Dear colleague,

An exponential band tail makes the free-carrier density a power law of the trapped density, with an exponent above one. The statement I shall prove twice concerns a tail of total density $N_t$ and characteristic energy $kT_t$, at a temperature $T$ with $\alpha=T/T_t<1$. As $n_t/N_t\to0$ at fixed $\alpha$, the nondegenerate free density follows

$$
n=N_c\left[\frac{n_t}{N_t}\,\frac{\sin\pi\alpha}{\pi\alpha}\right]^{1/\alpha}.
$$

## The model and its conventions

I take a model of amorphous Ge2Sb2Te5 with a tail below the conduction-band edge $E_c$. The tail energy is $kT_t=$ 40 meV and the temperature is 300 K, so $\alpha=$ 0.646. The density of tail places per unit energy is

$$
g(E)=\frac{N_t}{kT_t}\,e^{(E-E_c)/kT_t},\qquad E\le E_c ,
$$

which integrates to $N_t$. Each place holds zero or one electron and has one empty and one filled state. Places are independent of one another. The density of filled places is $n_t$, the density of electrons in the band is $n$, and $N_c$ is the effective density of states of the band. I write $z=n/N_c$ throughout. For a hole tail, the same algebra holds with energies counted downward from the valence-band edge.

## First derivation: Fermi statistics and a contour

Let tail and band share a Fermi level $E_F$. In the nondegenerate band $n=N_c e^{(E_F-E_c)/kT}$, hence $z=e^{(E_F-E_c)/kT}$. With $u=(E-E_c)/kT$, the Fermi function is $1/(1+e^u/z)$. Since $kT/kT_t=\alpha$, the trapped density is

$$
n_t=N_t\,\alpha\int_{-\infty}^{0}\frac{e^{\alpha u}}{1+e^{u}/z}\,du .
$$

Now measure energy from the Fermi level by setting $x=u-\ln z$. Then $e^{\alpha u}=z^\alpha e^{\alpha x}$, and

$$
n_t=N_t\,\alpha z^\alpha\int_{-\infty}^{-\ln z}\frac{e^{\alpha x}}{1+e^x}\,dx
=N_t\,\alpha z^\alpha\,(J-\Delta),
$$

where $J$ is the integral over the whole real line and $\Delta$ is the part above the band edge, $x>-\ln z$.

To find $J$, integrate $e^{\alpha x}/(1+e^x)$ counterclockwise around the rectangle with corners $-L$, $L$, $L+2\pi i$ and $-L+2\pi i$. For $0<\alpha<1$ the vertical sides vanish as $L\to\infty$. On the upper side the denominator repeats itself and the numerator gains $e^{2\pi i\alpha}$. The one enclosed pole lies at $x=i\pi$ and has residue $-e^{i\pi\alpha}$. Therefore

$$
\left(1-e^{2\pi i\alpha}\right)J=-2\pi i\,e^{i\pi\alpha}.
$$

Division by $e^{i\pi\alpha}$ turns this into $-2i\sin(\pi\alpha)\,J=-2\pi i$, so $J=\pi/\sin\pi\alpha$.

The part above the edge is bounded by dropping the 1 in its denominator:

$$
0<\Delta<\int_{-\ln z}^{\infty}e^{-(1-\alpha)x}\,dx=\frac{z^{1-\alpha}}{1-\alpha}.
$$

With $\delta=\Delta/J$ the trapped density is thus

$$
n_t=N_t\,\frac{\pi\alpha}{\sin\pi\alpha}\,z^\alpha(1-\delta),\qquad
0<\delta<\frac{\sin\pi\alpha}{\pi(1-\alpha)}\,z^{1-\alpha}.
$$

The integral for $n_t/N_t$ increases with $z$ and is positive for every $z>0$. A vanishing $n_t/N_t$ therefore forces $z\to0$, and with it $\delta\to0$. Solving for $z$ and multiplying by $N_c$ gives the stated law.

## Second derivation: capture, emission and two random clocks

This route starts from rates and uses no Fermi level. An empty place at energy $E$ captures a band electron at rate $C(E)\,n$. A filled place emits at rate $C(E)\,n_1(E)$, where detailed balance with Maxwell–Boltzmann band electrons sets

$$
n_1(E)=N_c\,e^{-(E_c-E)/kT}.
$$

In the stationary state capture equals emission at each energy. If $f$ is the filled fraction, $C n(1-f)=C n_1 f$, and the coefficient $C(E)$ cancels:

$$
f=\frac{n}{n+n_1}.
$$

This fraction can be written as a probability. Let $A$ and $B$ be independent random numbers with densities $e^{-a}$ and $e^{-b}$ on the positive axis. For any $r>0$,

$$
P(B>rA)=\int_0^\infty e^{-a}e^{-ra}\,da=\frac{1}{1+r}.
$$

Choosing $r=n_1/n$ gives $f=P(n_1<nB/A)$. In other words, $f$ is the chance that a capture clock of rate $Cn$ rings before an emission clock of rate $Cn_1$.

The order of averaging can now be exchanged, because all terms are positive. First fix $A$ and $B$ and count the tail places that satisfy $n_1(E)<nB/A$. This condition reads

$$
e^{(E-E_c)/kT}<z\,\frac{B}{A},
$$

so it selects every place below a sharp energy. The density of tail places below an energy $E\le E_c$ is $N_t e^{(E-E_c)/kT_t}$, which is $N_t$ times the $\alpha$-th power of $e^{(E-E_c)/kT}$. The count is therefore $N_t(zB/A)^\alpha$ as long as $zB/A\le1$, and $N_t$ beyond. Averaging over the clocks gives

$$
n_t=N_t\left\langle\min\left[1,\left(zB/A\right)^\alpha\right]\right\rangle .
$$

Without the cap at 1, the average factorises:

$$
\left\langle (B/A)^\alpha\right\rangle
=\int_0^\infty b^\alpha e^{-b}\,db\int_0^\infty a^{-\alpha}e^{-a}\,da
=\Gamma(1+\alpha)\,\Gamma(1-\alpha).
$$

The second integral converges because $\alpha<1$. With $\Gamma(1+\alpha)=\alpha\Gamma(\alpha)$ and Euler's reflection formula $\Gamma(\alpha)\Gamma(1-\alpha)=\pi/\sin\pi\alpha$, the product equals $\pi\alpha/\sin\pi\alpha$.

It remains to bound what the cap removes. Put $R=B/A$, for which $P(R>r)=1/(1+r)$. Integration by parts gives the removed average as

$$
\int_{1/z}^{\infty}\frac{\alpha z^\alpha r^{\alpha-1}}{1+r}\,dr
<\alpha z^\alpha\int_{1/z}^{\infty}r^{\alpha-2}\,dr
=\frac{\alpha z}{1-\alpha}.
$$

Relative to the uncapped term, which is proportional to $z^\alpha$, this vanishes as $z^{1-\alpha}$. Since the capped average increases with $z$ and is positive for $z>0$, $n_t/N_t\to0$ again means $z\to0$. Hence

$$
\frac{n_t}{N_t}\to\frac{\pi\alpha}{\sin\pi\alpha}\left(\frac{n}{N_c}\right)^\alpha ,
$$

and inversion returns the same law.

## What it says for the model film

I assume $N_t=$ 10²⁰ cm$^{-3}$, $N_c=$ 2.5 × 10¹⁹ cm$^{-3}$ and a trapped density $n_t=$ 10¹⁷ cm$^{-3}$. These are model parameters, so the results below belong to the model.

| Quantity | Value |
|---|---|
| exponent $1/\alpha$ | 1.55 |
| factor $\pi\alpha/\sin\pi\alpha$ | 2.27 |
| free density $n$ | 1.61 × 10¹⁴ cm$^{-3}$ |
| depth $E_c-E_F$ | 309 meV |
| factor gained by $n$ when $n_t$ doubles | 2.92 |

If you filled the tail sharply up to $E_F$ instead, you would have $n_t=N_tz^\alpha$. At the same $n_t$ this overstates $n$ by the factor $(\pi\alpha/\sin\pi\alpha)^{1/\alpha}$, here 3.54.

The band edge also leaves a measurable trace in the arithmetic. At the tabulated Fermi level, numerical integration of the tail gives a trapped density 1.18 percent below the uncapped expression. Inserting that integrated density into the closed law returns a free density 1.81 percent too low.

The closed law runs straight on logarithmic axes and falls below the full tail integral as the tail fills, while sharp filling up to $E_F$ lies above both throughout. The curves show $n$ against $n_t$ at $T=$ 300 K, with $kT_t=$ 40 meV, $N_t=$ 10²⁰ cm$^{-3}$ and $N_c=$ 2.5 × 10¹⁹ cm$^{-3}$ held fixed; the vertical line marks the trapped density of the model film.

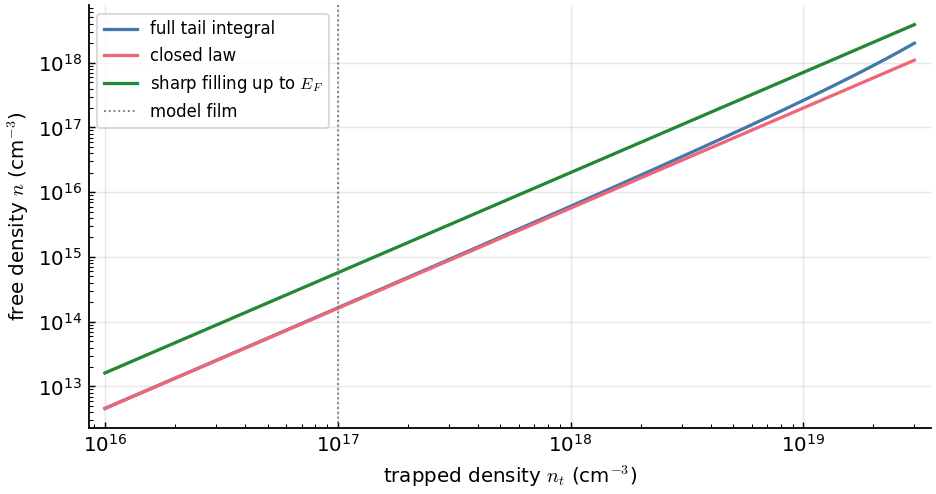

The growth is superlinear in the total electron density $n_{\rm tot}=n_t+n$ as well. From the law, $dn_t/n_t=\alpha\,dn/n$, so $dn_{\rm tot}=(\alpha n_t+n)\,dn/n$ and

$$
\frac{d\ln n}{d\ln n_{\rm tot}}=\frac{n_t+n}{\alpha n_t+n}>1
\quad\text{for }\alpha<1 .
$$

In the model film this slope is 1.55. If the band mobility is constant, the band conductivity has the same slope, since it is proportional to $n$.

## What each route assumes

Both routes assume independent, singly occupied places, an exponential tail that continues to arbitrary depth, a nondegenerate band, and $0<\alpha<1$. Both obtain the closed law in the limit $n_t/N_t\to0$ at fixed $\alpha$. At finite filling the condition is that $\sin(\pi\alpha)\,z^{1-\alpha}/[\pi(1-\alpha)]$ be small compared with one.

The first route further assumes Fermi–Dirac occupation of the tail, with one temperature and one Fermi level for tail and band. It needs no capture coefficient and no mechanism of exchange.

The second route further assumes that each place exchanges electrons with the band alone, that its filling is stationary, and that emission and capture are tied by detailed balance at temperature $T$. It needs no Fermi level, and $C(E)$ may be any positive function of energy. The law therefore also covers a stationary injected density $n$, provided these rate relations hold while the current flows.